# Why the basis response vanishes at a finite detuning

When the basis functions of a calculation change with the nuclear charge $Z$, the slope $dE/dZ$ of the computed energy differs from $V_M$, the potential that a positive unit charge feels at the nucleus. The difference, $B=dE/dZ-V_M$, is the basis response. It is zero for a fixed basis, and also for exact orbitals.

Consider one electron bound to a nucleus with $Z=3$, in an LAPW-type basis. Inside a sphere, the radial functions are generated at a fixed energy that lies $D$ above the exact level. The outer functions contain the exact tail, so only the linearisation error remains. Errors are measured from the exact derivative, $-81.6$ eV.

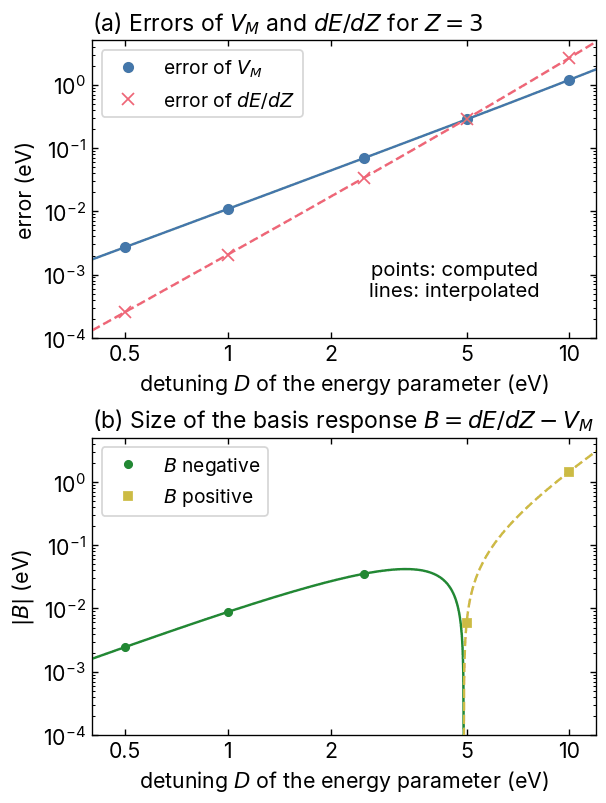

In panel (a), follow each line from $D=0.5$ to 5 eV, one decade, and count the decades that it climbs. The counts are the orders of the two errors. Linearisation leaves an orbital error of order $D^2$, and $V_M$ inherits it directly. The energy is variational, so its error is quadratic in the orbital error and grows as $D^4$. Raising $Z$ lowers the level away from the fixed energy parameter and so increases $D$. Differentiating $D^4$ along this path leaves $D^3$.

Both errors are positive here, and the exact derivative drops out of their difference:

$$
B\simeq -aD^2+cD^3,\qquad a,c>0 .
$$

This vanishes at $D=a/c$. The ratio can be read at $D=1$ eV, where the circle stands near 0.011 eV and the cross near 0.002 eV. It predicts a zero at about 5.5 eV, close to where the two lines meet. In panel (b) the marker at 5 eV already belongs to the positive branch, so the zero lies slightly lower than predicted. Its exact place comes from interpolation; the computed points fix only the interval from 2.5 to 5 eV.

The zero depends on the side from which the level is approached. With the energy parameter *below* the level, raising $Z$ would bring the two closer together. The slope error would change sign, while the quadratic error of $V_M$ would not. The leading terms of $B$ would then add, and this cancellation would be absent.

Now go straight up from the dip in panel (b) to the crossing in panel (a), and read the error there. Both $V_M$ and $dE/dZ$ miss the exact derivative by that amount. Compare the markers at 1 and 5 eV: $|B|$ is smaller at 5 eV, although the error of $V_M$ is about twenty-five times larger. The response measures how far two quantities disagree, and here it vanishes because they are equally wrong.